# Cost of the folded-spectrum method

## The fold

**Student:** I want one level in the band gap of a supercell, without computing the states below it. Minimising the Rayleigh quotient of the Hamiltonian takes me to the bottom of the spectrum. How do I reach the interior, and what do I pay?

**Lecturer:** Fix the premises first. $H$ is a fixed Hermitian $N\times N$ matrix in an orthonormal basis, with eigenvalues $E_i$ and orthonormal eigenvectors $u_i$. Choose a real reference energy $s$ and number the states by their distance from it, $d_i=|E_i-s|$. We assume

$$d_1<d_2\le\dots\le d_N=W,\qquad d_2<W .$$

We use one start vector, no preconditioner and no restarts, and we take the arithmetic to be free of rounding. Cost is counted in products of $H$ with a vector.

Now define the folded operator $A=(H-s)^2$. Applying $H-s$ twice to an eigenvector gives

$$Au_i=(E_i-s)^2u_i=d_i^2\,u_i . \tag{1}$$

The lowest state of $A$ is therefore $u_1$, the state whose level lies nearest $s$. One product with $A$ costs two with $H$.

**Student:** But squaring throws away the sign of $E_1-s$. You no longer know on which side the level lies.

**Lecturer:** The vector keeps that information, since $E_1=u_1^\dagger Hu_1$. This is where the premise $d_1<d_2$ enters. If the two nearest levels lay on opposite sides of $s$ at equal distances, a mixture of their states would be an eigenvector of $A$ without being one of $H$.

## The gap ratio

**Student:** Then it is a ground-state problem like any other. Why should it be expensive?

**Lecturer:** Because the speed depends on the spectrum, and we have changed the spectrum. Define the angle $\varphi(y)$ between a vector $y$ and the target by $\cos\varphi(y)=|u_1^\dagger y|/\|y\|$. Expand the normalised start vector as $v=\sum_i c_iu_i$, assume $c_1\ne0$, and write $t_0=\tan\varphi(v)$. Our goal is $\sin\varphi\le\varepsilon$, for a tolerance $\varepsilon>0$ that $v$ does not already meet.

By $m$ steps I mean the construction of the Krylov space

$$\mathcal K_m=\operatorname{span}\{v,Av,\dots,A^mv\}.$$

The Lanczos method returns the vector $y_m$ of this space that minimises the Rayleigh quotient $\rho(y)=y^\dagger Ay/y^\dagger y$. Building the space and projecting $A$ onto it takes $m+1$ products with $A$, hence $2(m+1)$ with $H$.

Every member of $\mathcal K_m$ is $y=p(A)v$, with $p$ a polynomial of degree at most $m$. By (1) its components are $c_i\,p(d_i^2)$, so

$$\tan^2\varphi(y)=\frac{\sum_{i\ge2}|c_i|^2\,|p(d_i^2)|^2}{|c_1|^2\,|p(d_1^2)|^2}. \tag{2}$$

We want $p$ large at $d_1^2$ and small at all the other eigenvalues.

**Student:** I don't know the other eigenvalues. Avoiding them was the whole purpose.

**Lecturer:** You know that they lie in $[d_2^2,W^2]$, so make $p$ small on that whole interval. The linear map

$$x(\lambda)=\frac{W^2+d_2^2-2\lambda}{W^2-d_2^2}$$

sends $d_2^2$ to $1$ and $W^2$ to $-1$. It sends the wanted eigenvalue to a point outside $[-1,1]$:

$$x_*=x(d_1^2)=1+2\gamma,\qquad \gamma=\frac{d_2^2-d_1^2}{W^2-d_2^2}. \tag{3}$$

This $\gamma$ is the gap ratio of the folded problem.

Take $p(\lambda)=T_m(x(\lambda))$, where the Chebyshev polynomial satisfies $T_m(\cos\chi)=\cos m\chi$ and $T_m(\cosh\kappa)=\cosh m\kappa$. The first identity gives $|p|\le1$ at every unwanted eigenvalue. The second gives $p(d_1^2)=\cosh m\kappa$ if we define $\kappa>0$ by $\cosh\kappa=1+2\gamma$. Since $\sum_{i\ge2}|c_i|^2/|c_1|^2=t_0^2$, equation (2) shows that this vector, call it $y_C$, obeys

$$\tan\varphi(y_C)\le\frac{t_0}{\cosh m\kappa}. \tag{4}$$

To solve for $\kappa$, use $\cosh\kappa=1+2\sinh^2(\kappa/2)$. Then $\sinh^2(\kappa/2)=\gamma$ and $\tanh^2(\kappa/2)=\gamma/(1+\gamma)$. Inserting (3),

$$\kappa=2\operatorname{artanh}r,\qquad r=\sqrt{\frac{d_2^2-d_1^2}{W^2-d_1^2}} . \tag{5}$$

For $m\kappa\gg1$ the bound (4) falls by a factor $e$ every $1/\kappa$ steps.

## The number of steps

**Student:** That is your vector, though. Lanczos minimises $\rho$, and a low Rayleigh quotient is a different thing from a small angle.

**Lecturer:** Each bounds the other. For a normalised vector with components $a_i$,

$$\rho-d_1^2=\sum_{i\ge2}|a_i|^2\,(d_i^2-d_1^2),\qquad \sum_{i\ge2}|a_i|^2=\sin^2\varphi .$$

Replacing each bracket by its smallest and by its largest value gives

$$(d_2^2-d_1^2)\sin^2\varphi\;\le\;\rho-d_1^2\;\le\;(W^2-d_1^2)\sin^2\varphi . \tag{6}$$

Apply the left inequality to $y_m$ and the right one to $y_C$. They are linked by $\rho(y_m)\le\rho(y_C)$, because $y_m$ is the minimiser. Hence $r\sin\varphi(y_m)\le\sin\varphi(y_C)$, and with $\sin\varphi\le\tan\varphi$ and (4),

$$\sin\varphi(y_m)\le\frac{t_0}{r\cosh m\kappa}. \tag{7}$$

The tolerance is therefore met once $m\ge m_+$, where

$$m_+=\frac1\kappa\operatorname{arcosh}\frac{t_0}{r\varepsilon}. \tag{8}$$

Now let $W\gg d_2$. Then $r\simeq\sqrt{d_2^2-d_1^2}/W$ is small and $\kappa\simeq2r$. The argument of the arcosh exceeds $1/r$, so we may use $\operatorname{arcosh}z\simeq\ln2z$:

$$\boxed{\;m_+\simeq\frac{W}{2\sqrt{d_2^2-d_1^2}}\;\ln\frac{2t_0}{r\varepsilon}\;} \tag{9}$$

The start vector and the tolerance enter through the logarithm. The spectrum sets the prefactor.

**Student:** My tolerance is on an energy of $H$, and you have given me an angle.

**Lecturer:** For a normalised $y$ we have $y^\dagger Hy-E_1=\sum_{i\ge2}|a_i|^2(E_i-E_1)$. The triangle inequality gives $|E_i-E_1|\le d_i+d_1\le W+d_1$. Once the angle meets the tolerance,

$$|y^\dagger Hy-E_1|\le(W+d_1)\,\varepsilon^2 . \tag{10}$$

## The worst case

**Student:** I still object. An upper bound that grows with $W$ doesn't prove that the method is slow. Your polynomial could be a poor choice.

**Lecturer:** Then let us build a problem on which no polynomial does better. Keep $d_1$, $d_2$, $W$ and $t_0$, fix $m\ge1$, and let $N\ge m+2$. Place $m+1$ unwanted levels so that their images $x(d_i^2)$ are the points

$$x_j=\cos(j\pi/m),\qquad j=0,\dots,m .$$

Give any further levels zero weight in $v$. A polynomial $q$ of degree at most $m$ equals its Lagrange interpolant on these points, so

$$q(x_*)=\sum_j\ell_j\,q(x_j),\qquad \ell_j=\prod_{k\ne j}\frac{x_*-x_k}{x_j-x_k}.$$

All the numerators are positive because $x_*>1$. The points decrease with $j$, so $j$ of the denominators are negative and $\ell_j$ has the sign $(-1)^j$. Also $T_m(x_j)=(-1)^j$. Choosing $q=T_m$ therefore gives

$$\sum_j|\ell_j|=T_m(x_*)=\cosh m\kappa .$$

Share the unwanted weight of $v$ among these levels in the fractions $w_j=|\ell_j|/\cosh m\kappa$, which add up to one. For any $q$, the triangle inequality followed by the Cauchy–Schwarz inequality yields

$$|q(x_*)|^2\le\cosh^2(m\kappa)\Big(\sum_jw_j|q(x_j)|\Big)^2\le\cosh^2(m\kappa)\sum_jw_j|q(x_j)|^2 .$$

With $p(\lambda)=q(x(\lambda))$, equation (2) reads $\tan^2\varphi=t_0^2\sum_jw_j|q(x_j)|^2/|q(x_*)|^2$. Every nonzero vector of $\mathcal K_m$ thus has

$$\tan\varphi\ge\frac{t_0}{\cosh m\kappa}. \tag{11}$$

**Student:** So (4) cannot be improved without knowing more about the matrix or the start vector.

**Lecturer:** Yes. The goal $\sin\varphi\le\varepsilon$ means $\tan\varphi\le\varepsilon/\sqrt{1-\varepsilon^2}$. By (11), for each $m$ below

$$m_-=\frac1\kappa\operatorname{arcosh}\frac{t_0\sqrt{1-\varepsilon^2}}{\varepsilon} \tag{12}$$

there is a problem with your data on which $m$ steps fail. The worst-case count lies between $m_-$ and $m_+$, each rounded up, and both carry the prefactor $1/\kappa$. For one particular matrix, $m_+$ rounded up is a ceiling.

## Conjugate gradients

**Student:** Suppose I drop Lanczos and minimise $\rho$ by conjugate gradients. Does your argument still catch me?

**Lecturer:** It does. The gradient of $\rho$ at $y$ is proportional to $(A-\rho)y$, and each search direction is a combination of the gradients and iterates found so far. Each step raises the degree of the polynomial by at most one. By induction the $m$-th iterate lies in $\mathcal K_m$, so the worst case (11) applies to it.

For the rate near the solution, write $y=u_1+z$ with $z$ orthogonal to $u_1$. Then

$$\rho-d_1^2=\frac{z^\dagger(A-d_1^2)z}{1+z^\dagger z}.$$

To second order in $z$ this is a positive definite quadratic form, with eigenvalues from $d_2^2-d_1^2$ to $W^2-d_1^2$. Its condition number is $K=1/r^2$. The convergence theorem for conjugate gradients on such a form bounds the error after $m$ steps, relative to the initial error and in the norm that the form defines, by

$$2\left(\frac{\sqrt K-1}{\sqrt K+1}\right)^m=2\left(\frac{1-r}{1+r}\right)^m=2e^{-m\kappa}.$$

The last equality is (5). Within this quadratic approximation the bound for conjugate gradients has the same rate $\kappa$ as the bound for Lanczos.

## Width and spacing

**Student:** That theorem contains the square root of the condition number. How can your result be linear in the width?

**Lecturer:** The square root acts on a ratio that the fold has squared. Consider an unfolded problem whose lowest level lies $\Delta$ below the next one and $W$ below the highest. Steps (2) to (8) used no property of $A$ beyond its being Hermitian with a separated lowest eigenvalue. They carry over with $d_1^2,d_2^2,W^2$ replaced by $0,\Delta,W$, which gives $r_0=\sqrt{\Delta/W}$ and $\kappa_0=2\operatorname{artanh}r_0$.

Compare an interior level with $s$ placed on it and its nearest neighbour a distance $\Delta$ away. Then $d_1=0$, $d_2=\Delta$ and $r=\Delta/W$. For $W\gg\Delta$,

$$\frac1{\kappa_0}\simeq\frac12\sqrt{\frac W\Delta},\qquad \frac1\kappa\simeq\frac12\,\frac W\Delta . \tag{13}$$

The folded problem needs $\sqrt{W/\Delta}$ times as many steps for each factor $e$ in the bound, and each step takes two products with $H$ instead of one.

**Student:** At least the best choice of $s$ is clear. I should put it right on the level.

**Lecturer:** Check that against (9). Let the neighbours of the wanted level lie at $E_1-\Delta_-$ and $E_1+\Delta_+$, and write $s=E_1+\tau$. The wanted level remains the nearest one for $-\Delta_-/2<\tau<\Delta_+/2$. In that interval $d_1=|\tau|$, and $d_2$ is the smaller of $\Delta_-+\tau$ and $\Delta_+-\tau$. Subtracting the squares,

$$d_2^2-d_1^2=\min\{\Delta_-(\Delta_-+2\tau),\;\Delta_+(\Delta_+-2\tau)\}.$$

This vanishes at both ends of the interval, where $m_+$ diverges. The first entry rises with $\tau$ and the second falls, so the maximum lies where they are equal:

$$\tau=\frac{\Delta_+-\Delta_-}{2},\qquad d_2^2-d_1^2=\Delta_+\Delta_- . \tag{14}$$

Moving $s$ changes $W$ by no more than the displacement. To leading order for $W\gg\Delta_\pm$, the best rate therefore comes from placing $s$ midway between the two neighbours, where $1/\kappa\simeq W/(2\sqrt{\Delta_+\Delta_-})$.

**Student:** Then "linear in width over spacing" needs a qualification.

**Lecturer:** It needs the right spacing, which is $\sqrt{d_2^2-d_1^2}$. At the midpoint this is the geometric mean of the distances to the two neighbours. If both shrink together, $1/\kappa$ grows as their inverse. If one shrinks while the other stays fixed, it grows as the inverse square root of the smaller one. In both cases it is linear in $W$.

## Plane waves

**Student:** My level is near the bottom of the spectrum compared with the top. Why should states far above it matter?

**Lecturer:** They set $W$. Take plane waves at one wave vector of the Brillouin zone, for one spin direction, in a cell of volume $\Omega$, with kinetic energies up to $E_c=\hbar^2k_c^2/2m_e$. Each plane wave occupies a volume $(2\pi)^3/\Omega$ of reciprocal space, so for a large basis

$$N\simeq\frac{\Omega}{(2\pi)^3}\,\frac{4\pi k_c^3}{3}=\frac{\Omega k_c^3}{6\pi^2}. \tag{15}$$

Assume a local potential whose magnitude is bounded by a constant $V_0$, independent of cutoff and cell. By Weyl's inequality each eigenvalue of $H$ lies within $V_0$ of the corresponding kinetic eigenvalue. At fixed $s$, it follows that $W/E_c\to1$ as the cutoff grows.

Assume also a start vector with $|c_1|^2=1/N$, so that $t_0=\sqrt{N-1}$. At fixed $d_1$, $d_2$ and $W$, the cell size then enters (9) through the logarithm. A product with $H$ by fast Fourier transforms takes of order $N\ln N$ operations, and $N\propto\Omega E_c^{3/2}$. Apart from logarithms, the work spent on $2(m_++1)$ products scales as

$$\frac{\Omega\,E_c^{5/2}}{\sqrt{d_2^2-d_1^2}} .$$

By (13), the corresponding work for a lowest level scales as $\Omega E_c^2/\sqrt\Delta$.

## An oxygen vacancy in MgO

**Student:** Give me numbers for an oxygen vacancy in an MgO supercell.

**Lecturer:** We use a model spectrum, with energies measured from the valence-band maximum. The conduction-band minimum lies at $E_g=$ 7.83 eV, the compiled band gap of MgO listed by Miglio (2020). Both band edges are taken to be eigenvalues of the supercell.

The other parameters are assumed, so the results belong to the model. The vacancy contributes one nondegenerate level at an assumed 3 eV, with no other level in the gap. The cell is a cube of assumed edge 13 Å, and the assumed cutoff is 600 eV. We put the highest eigenvalue at the cutoff and the lowest an assumed 20 eV below the valence-band maximum.

Equation (15) gives $N\simeq$ 7.33 × 10⁴, so the start vector has $t_0=$ 271. We ask for $\varepsilon=$ 0.001. The neighbours of the vacancy level are the band edges, so (14) places $s$ at mid-gap. Equations (3), (5), (8) and (12) give the following for that choice and for yours.

| Quantity | $s$ at mid-gap | $s$ on the level |
|---|---|---|
| $s$ (eV) | 3.915 | 3 |
| $d_1$ (eV) | 0.915 | 0 |
| $d_2$ (eV) | 3.915 | 3 |
| $W$ (eV) | 596.1 | 597.0 |
| $\sqrt{d_2^2-d_1^2}$ (eV) | 3.81 | 3 |
| Gap ratio $\gamma$ | 4.08 × 10⁻⁵ | 2.53 × 10⁻⁵ |
| $1/\kappa$ | 78.3 | 99.5 |
| $m_-$, rounded up | 1034 | 1314 |
| $m_+$, rounded up | 1430 | 1841 |
| Products with $H$ sufficient for the tolerance | 2862 | 3684 |

At mid-gap the asymptotic form (9) gives 1429.4 steps, against 1429.4 from (8). By (10), the energy of the converged vacancy state is in error by at most 0.60 meV.

The plot below shows $m_+$ from (8) and $m_-$ from (12) as $s$ moves through the gap of this model spectrum, with $t_0=$ 271 and $\varepsilon=$ 0.001 held fixed. Both counts are smallest at mid-gap, where the second-nearest level changes from one band edge to the other, and neither has a minimum at the vacancy level. They diverge as $s$ approaches 1.5 eV or 5.415 eV, where a band edge is as close to $s$ as the vacancy level is.

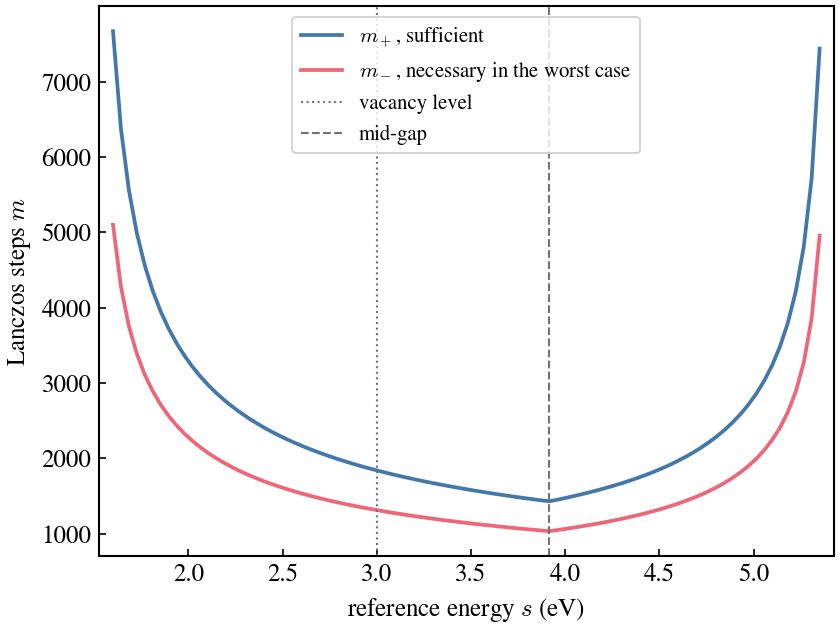

**Student:** So mid-gap gives the smaller guaranteed count, and I can choose it without knowing where the vacancy level lies. How does this compare with a lowest level of the same spacing and width?

**Lecturer:** Take $\Delta=$ 3 eV and $W=$ 597.0 eV from the last column, with the same $t_0$ and $\varepsilon$. The unfolded problem has $1/\kappa_0=$ 7.04. The ratio of the rates is $\kappa_0/\kappa=$ 14.1, in agreement with $\sqrt{W/\Delta}=$ 14.1 from (13). The lowest level is guaranteed after 113 products with $H$. The vacancy level, with $s$ placed on it, is guaranteed after 3684 products, which is 33 times as many.